\section*{Quantities, signs and premises}

I consider a flat tungsten anode of area $A$ under a polishing pad. Its metal surface lies at height $h(t)$ above a fixed plane in the wafer. I define the thickness removal rate as
\begin{equation}
v=-\frac{dh}{dt},
\label{eq:vdef}
\end{equation}
so that $v$ is positive when the metal recedes. Anodic current counts as positive: electrons then run from the anode into the external circuit. The current density $j=I/A$ refers to the area of exposed metal. The metal has molar mass $M$ and mass density $\rho$, and $F=N_{\mathrm A}q_e$ is the charge of one mole of elementary charges, with $q_e>0$.

Tungsten atoms leave the anode through several channels, labelled $i$. Leaving means either dissolving as an ion or being carried off by the pad, as a piece of surface film or of metal. Channel $i$ has the molar flux $J_i$, in moles of tungsten atoms per area and time. The charge number $n_i$ is the number of electrons that one atom of this channel has given to the anode by the time it leaves. The total flux and the atom fractions are
\begin{equation}
J=\sum_i J_i,\qquad x_i=\frac{J_i}{J},\qquad \sum_i x_i=1 .
\label{eq:fractions}
\end{equation}

I use these premises:
\begin{enumerate}
\item The metal is pure and free of voids, and it recedes evenly over $A$.
\item The surface film keeps a constant amount of tungsten in each valence, and the charge stored at the interface is constant.
\item Tungsten attached to the anode gives its electrons to the anode and to nothing else, and no tungsten that has left returns.
\item The rest of the current comes from anodic reactions that leave tungsten unchanged, such as oxygen evolution. No species is reduced at the anode.
\item The current density $j$ is positive, and at least one channel with $n_i>0$ has a positive flux.
\end{enumerate}

Let $j_{\mathrm M}$ be the part of the current density that oxidises tungsten and $j_{\mathrm s}$ the part that drives the side reactions. The current efficiency $\eta$ is the share of the first part:
\begin{equation}
j=j_{\mathrm M}+j_{\mathrm s},\qquad \eta=\frac{j_{\mathrm M}}{j}.
\label{eq:eta}
\end{equation}
By premises 2 to 5, $j_{\mathrm s}\ge 0$ and $j_{\mathrm M}>0$, hence $0<\eta\le 1$.

\section*{Electrons given by one atom}

I first need $n_i$ for a given product. In an alkaline electrolyte I write the product as a species with one tungsten atom, $p$ oxygen atoms, $q$ hydrogen atoms and total charge number $z$. The half-reaction is
\begin{equation}
\mathrm{W}+a\,\mathrm{OH^-}\longrightarrow[\mathrm{WO}_p\mathrm{H}_q]^{z}+b\,\mathrm{H_2O}+n\,\mathrm{e^-}.
\label{eq:half}
\end{equation}
A negative coefficient means that the species belongs on the other side. Conservation of oxygen, hydrogen and charge gives three linear equations:
\begin{equation}
a=p+b,\qquad a=q+2b,\qquad -a=z-n .
\label{eq:balances}
\end{equation}
Subtracting the first from the second gives $0=q-p+b$, so $b=p-q$. The first then gives $a=2p-q$, and the third gives
\begin{equation}
n=z+2p-q .
\label{eq:nox}
\end{equation}
With oxygen counted as $-2$ and hydrogen as $+1$, the oxidation number $w$ of tungsten obeys $w-2p+q=z$. Thus $n=w$: an atom that starts as metal gives the anode as many electrons as its oxidation number on leaving.

For tungstate, $p=4$, $q=0$ and $z=-2$, which gives $a=8$, $b=4$ and $n=6$:
\begin{equation}
\mathrm{W}+8\,\mathrm{OH^-}\longrightarrow\mathrm{WO_4^{2-}}+4\,\mathrm{H_2O}+6\,\mathrm{e^-}.
\label{eq:six}
\end{equation}
The ion carries the charge number $-2$, yet the atom has delivered six electrons. The charge of the dissolved ion therefore must not be used for $n_i$.

For a tungsten dioxide film, $p=2$ and $q=z=0$, which gives $a=4$, $b=2$ and $n=4$:
\begin{equation}
\mathrm{W}+4\,\mathrm{OH^-}\longrightarrow\mathrm{WO_2}+2\,\mathrm{H_2O}+4\,\mathrm{e^-}.
\label{eq:four}
\end{equation}
Suppose the pad detaches this oxide and dissolved hydrogen peroxide then oxidises it in the slurry:
\begin{equation}
\mathrm{WO_2}+\mathrm{H_2O_2}+2\,\mathrm{OH^-}\longrightarrow\mathrm{WO_4^{2-}}+2\,\mathrm{H_2O}.
\label{eq:perox}
\end{equation}
The tungsten ends as W(VI), but its last two electrons go to the peroxide, away from the anode. The circuit has received four electrons from this atom, so its charge number stays $n_i=4$. A solution that contains W(VI) alone is thus compatible with a mean charge number below six.

\section*{Charge balance}

Let $\Gamma_k$ be the amount of film tungsten per area that has given $k$ electrons per atom. All electrons given by tungsten since the start belong either to atoms that have left or to atoms still in the film. The rate at which this total grows is the oxidising current:
\begin{equation}
j_{\mathrm M}=F\sum_i n_iJ_i+F\frac{d}{dt}\sum_k k\,\Gamma_k .
\label{eq:chargefull}
\end{equation}
Conversions from one valence to another inside the film are included, because they change the $\Gamma_k$. By premise 2 every $\Gamma_k$ is constant and the last term vanishes. No current goes into charging the interface, by the same premise. With $J_i=x_iJ$ and $j_{\mathrm M}=\eta j$ I obtain
\begin{equation}
\eta j=FJ\sum_i x_in_i=n_{\mathrm{eff}}FJ,\qquad n_{\mathrm{eff}}=\sum_i x_in_i .
\label{eq:charge}
\end{equation}
The weights in $n_{\mathrm{eff}}$ are atom fractions because the charge is summed over atoms. Premise 5 makes $n_{\mathrm{eff}}$ positive, so I may divide by it:
\begin{equation}
J=\frac{\eta j}{n_{\mathrm{eff}}F}.
\label{eq:flux}
\end{equation}

\section*{Atom balance and removal rate}

In a time $dt$ the metal loses a slab of thickness $v\,dt$. The slab has the mass $\rho Av\,dt$ and contains $\rho Av\,dt/M$ moles of atoms. These atoms either leave the anode or add to the film:
\begin{equation}
\frac{\rho v}{M}=J+\frac{d}{dt}\sum_k\Gamma_k .
\label{eq:atomfull}
\end{equation}
The film term vanishes by premise 2, so
\begin{equation}
v=\frac{MJ}{\rho}.
\label{eq:atom}
\end{equation}
Here $M$ and $\rho$ both belong to the metal. The density and molar mass of the oxide do not enter, because $v$ describes the recession of the metal surface. Inserting the flux \eqref{eq:flux} gives the removal rate
\begin{equation}
\boxed{\,v=\frac{\eta\,j\,M}{n_{\mathrm{eff}}\,F\,\rho},\qquad n_{\mathrm{eff}}=\sum_i x_in_i\,}
\label{eq:result}
\end{equation}

The units are consistent. The product $jM$ has the unit $\mathrm{A\,kg\,m^{-2}\,mol^{-1}}$, and $F\rho$ has the unit $\mathrm{A\,s\,kg\,mol^{-1}\,m^{-3}}$. Their ratio has the unit $\mathrm{m\,s^{-1}}$.

The result also covers metal that the pad tears off without oxidising it. Such atoms form a channel with $n_0=0$ and atom fraction $x_0<1$. If $n_{\mathrm c}$ is the mean charge number of the other atoms, then $n_{\mathrm{eff}}=(1-x_0)n_{\mathrm c}$. At given $\eta j$ the rate is larger than without this channel by the factor $1/(1-x_0)$, provided $n_{\mathrm c}$ is the same.

\section*{The same rate from current fractions}

The composition may instead be stated as the share of the oxidising current that each channel carries. I call this share $y_i$. Channel $i$ carries the current density $n_iFJ_i$, so by \eqref{eq:charge}
\begin{equation}
y_i=\frac{n_iFJ_i}{n_{\mathrm{eff}}FJ}=\frac{n_ix_i}{n_{\mathrm{eff}}},\qquad \sum_i y_i=1 .
\label{eq:y}
\end{equation}
When all $n_i$ are positive, I divide by $n_i$ and sum:
\begin{equation}
\sum_i\frac{y_i}{n_i}=\frac{1}{n_{\mathrm{eff}}}\sum_i x_i=\frac{1}{n_{\mathrm{eff}}}.
\label{eq:harm}
\end{equation}
Atom fractions thus call for the arithmetic mean of the charge numbers, and current fractions call for the harmonic mean. With \eqref{eq:harm} the rate becomes a sum over channels,
\begin{equation}
v=\sum_i\frac{y_i\,\eta\,j\,M}{n_iF\rho},
\label{eq:parallel}
\end{equation}
in which each term is Faraday's law for one valence with its own partial current.

I can also compute the error made by taking the arithmetic mean with current fractions. From \eqref{eq:y},
\begin{equation}
\sum_i y_in_i=\frac{1}{n_{\mathrm{eff}}}\sum_i x_in_i^2 .
\label{eq:wrong1}
\end{equation}
Expanding the square in the variance gives
\begin{equation}
\sum_i x_i(n_i-n_{\mathrm{eff}})^2
=\sum_i x_in_i^2-2n_{\mathrm{eff}}^2+n_{\mathrm{eff}}^2
=\sum_i x_in_i^2-n_{\mathrm{eff}}^2 .
\label{eq:variance}
\end{equation}
I solve this for the sum of squares and insert it:
\begin{equation}
\sum_i y_in_i=n_{\mathrm{eff}}+\frac{1}{n_{\mathrm{eff}}}\sum_i x_i(n_i-n_{\mathrm{eff}})^2 .
\label{eq:wrong2}
\end{equation}
The added term is positive as soon as two different valences take part. The mistaken mean is then too large, and the rate computed from it is too small.

\section*{Two valences, and a mixture that drifts}

For tungsten I now let the atom fraction $x$ leave with four electrons given and the fraction $1-x$ with six. Then
\begin{equation}
n_{\mathrm{eff}}=6(1-x)+4x=6-2x,\qquad \frac{v(x)}{v(0)}=\frac{6}{6-2x}=\frac{3}{3-x},
\label{eq:two}
\end{equation}
where both rates are taken at the same $\eta j$. The relative sensitivity of the rate to the composition is
\begin{equation}
\frac{1}{v}\frac{dv}{dx}=\frac{d}{dx}\ln\frac{3}{3-x}=\frac{1}{3-x}.
\label{eq:sens}
\end{equation}
It is positive, so a larger share of the lower valence raises the rate: the same charge then oxidises more atoms.

If the composition changes during a polishing step, \eqref{eq:result} holds at each moment for which the premises hold. The removed thickness is its time integral,
\begin{equation}
D=\int_0^T v\,dt=\frac{M}{F\rho}\int_0^T\frac{\eta j}{n_{\mathrm{eff}}(t)}\,dt .
\label{eq:depth}
\end{equation}
I work this out for constant $\eta j$ and a fraction that rises linearly, $x(t)=Xt/T$ with $0<X\le 1$. With $s=t/T$,
\begin{equation}
\int_0^1\frac{ds}{6-2Xs}
=\left[-\frac{\ln(6-2Xs)}{2X}\right]_0^1
=\frac{1}{2X}\ln\frac{3}{3-X},
\label{eq:int}
\end{equation}
and therefore
\begin{equation}
D=\frac{\eta jMT}{\bar n F\rho},\qquad \bar n=\frac{2X}{\ln\!\left[3/(3-X)\right]}.
\label{eq:drift}
\end{equation}

The number $\bar n$ is the mean charge number of all atoms removed in the step. To show this I weight $n_{\mathrm{eff}}$ with the flux $J$. By \eqref{eq:charge} the product $n_{\mathrm{eff}}J=\eta j/F$ is constant here, so
\begin{equation}
\frac{\int_0^T n_{\mathrm{eff}}J\,dt}{\int_0^T J\,dt}
=\frac{T}{\int_0^T dt/n_{\mathrm{eff}}}=\bar n .
\label{eq:atommean}
\end{equation}
The atom average thus carries over from one moment to the whole step. For small $X$ the logarithm is $X/3$ to first order, and $\bar n$ tends to 6, the value for pure W(VI).

The plain time average of $n_{\mathrm{eff}}$ is $6-X$. Since $1/n$ is strictly convex for $n>0$ and $n_{\mathrm{eff}}$ varies during the step, Jensen's inequality gives
\begin{equation}
\frac{1}{\bar n}=\int_0^1\frac{ds}{n_{\mathrm{eff}}}>\frac{1}{\int_0^1 n_{\mathrm{eff}}\,ds}=\frac{1}{6-X},
\label{eq:jensen}
\end{equation}
so $\bar n<6-X$. More atoms leave per unit time when the charge number is low, and these atoms pull the atom average down.

\section*{Numerical illustration: tungsten ending as W(VI)}

I take a model tungsten film of thickness 300 nm in an alkaline slurry. The atomic mass is 183.84 amu, which corresponds to $M=$ 183.84 g/mol. I assume a film density of 19 g/cm$^3$. The applied current density is 20 mA/cm$^2$, and I assume a current efficiency of 0.9.

For the valences I assume that an atom fraction $x=$ 0.1 leaves as detached $\mathrm{WO_2}$ after giving four electrons, and that the peroxide reaction \eqref{eq:perox} then turns it into tungstate in the slurry. The remaining fraction, 0.900, dissolves directly as tungstate by \eqref{eq:six}. All the removed tungsten thus ends as W(VI). The composition is constant in time, and premises 1 to 5 are taken to hold.

The mean charge number is
\begin{equation}
n_{\mathrm{eff}}=6(1-x)+4x,
\label{eq:num}
\end{equation}
which gives 5.80. The removal rate \eqref{eq:result} is then
\begin{equation}
v=\frac{\eta jM}{n_{\mathrm{eff}}F\rho},
\label{eq:numv}
\end{equation}
with the value 3.11 nm/s, or 187 nm in one minute. The film is removed in the time $d/v=$ 96.4 s, where $d$ is its thickness. During this time the charge 1.93 C/cm$^2$ passes through the anode, side reactions included.

If every atom gave six electrons to the anode, the same current and efficiency would yield 3.01 nm/s. The mixed valence raises the rate by the factor 1.034, as \eqref{eq:two} requires. The four-electron channel supplies the atom fraction 0.1 but carries the smaller fraction 0.0690 of the oxidising current. Summing the two partial rates with these current fractions, as in \eqref{eq:parallel}, gives 3.11 nm/s, the same removal rate. These values belong to the model film with its assumed density, efficiency and valence mixture.

The plot below shows the removal rate against the fraction assigned to the four-electron channel, read once as an atom fraction and once as a fraction of the oxidising current, with the current density held at 20 mA/cm$^2$, the efficiency at 0.9 and the film density at 19 g/cm$^3$. Both curves rise from 3.01 nm/s for pure six-electron removal to 4.51 nm/s for pure four-electron removal. Between these ends the curve for the current fraction lies higher, so treating a current fraction as an atom fraction gives too small a rate.

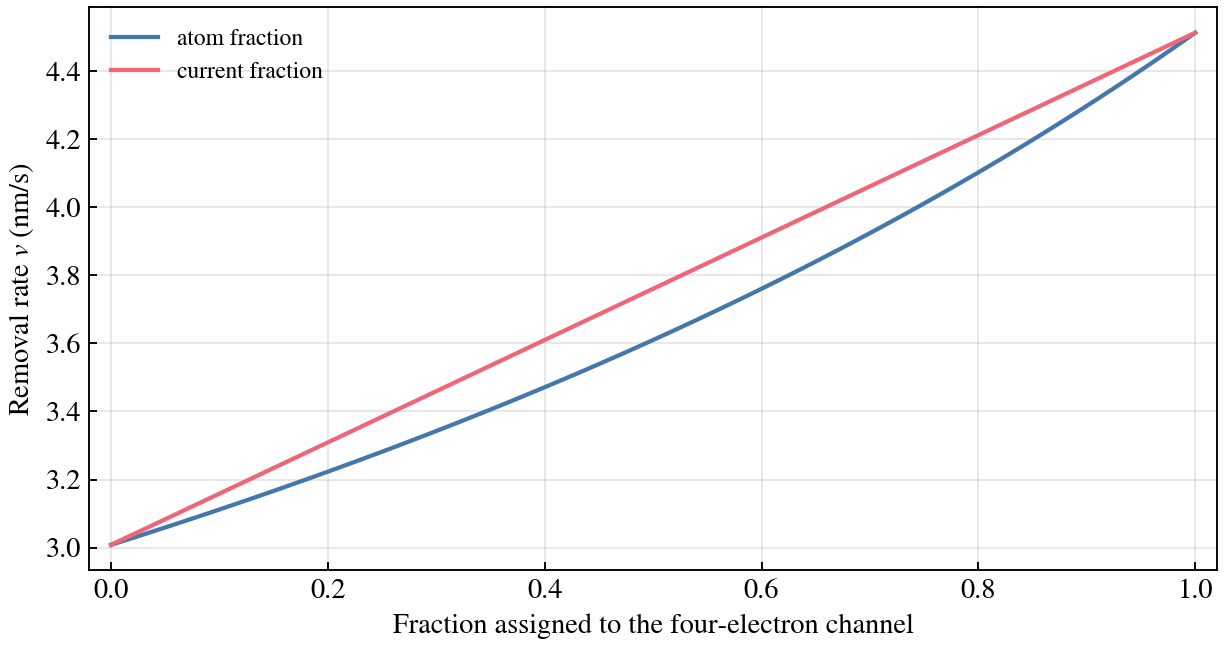

